# Equal gate capacitance, unequal gate voltage

Claim: *if two transistors hold the same electron density and have the same gate capacitance, they need the same gate voltage.*

Test it on a germanium-like film under a gate, modelled at 300 K as a flat-bottomed well with hard walls. Only the film thickness $t$ changes; the oxide, the gate metal and the sheet density $N_s$ stay fixed. $C$ is the gate capacitance, $C_{ox}$ that of the oxide alone, and $E_F$ the Fermi level measured from a fixed band edge of the bulk material.

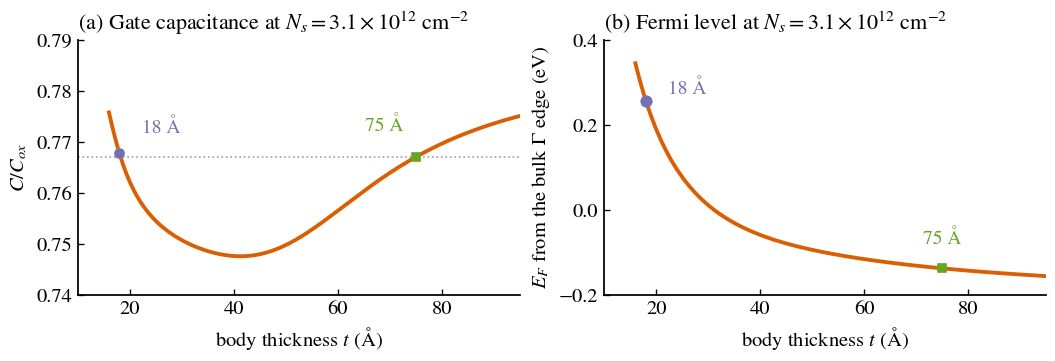

In panel (a), the dotted line passes almost exactly through both markers, so the 18 Å and 75 Å films meet the claim's conditions. Now find the same two markers in panel (b) and read their heights. The difference gives you a voltage that isn't plotted.

The gate voltage has three parts:

$$V_G = \frac{E_F}{e} + \frac{eN_s}{C_{ox}} + \text{constant}$$

The middle term is the voltage across the oxide. It is the same for both films, and so is the constant, which belongs to the materials. Subtracting leaves

$$\Delta V_G = \frac{E_F(18\ \text{Å}) - E_F(75\ \text{Å})}{e}$$

Your two readings should give about 0.4 V, with the thinner film needing the more positive gate.

Capacitance misses this because it is a slope, $C = e\,dN_s/dV_G$. Picture $N_s$ plotted against $V_G$ for each film: at the chosen density the two curves are equally steep, but one is shifted sideways. Squeezing the electrons into a thinner film raises their lowest allowed energy, and $E_F$ must rise with it to keep the same number of electrons. The slope depends on how many states lie near $E_F$, wherever that level sits on the energy scale.

The same panel tells you how precisely a film must be made. From the left end of the curve to the circle, 2 Å of thickness changes $E_F$ by roughly 0.09 eV, or about 45 mV of gate voltage per ångström. From the square to the right edge, 20 Å changes it by only about 0.02 eV, or 1 mV per ångström. Two films matched in capacitance therefore differ more than tenfold in their sensitivity to thickness errors.

Hard walls exaggerate the rise in the thinnest films, so the 0.4 V and the 45 mV per ångström are both on the high side. The model also treats the electrons as if they sat right at the oxide. In a real thick film they sit farther away, which lowers its capacitance and would probably undo this match. The claim would still fail for real transistors: changing only the gate metal shifts the whole curve of $N_s$ against $V_G$ sideways and leaves its slope at each density unchanged.

What survives of the claim is narrower: equal capacitance at equal density means that a small change in gate voltage adds the same charge to both films.

A run of the calculation behind this took 0.03 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
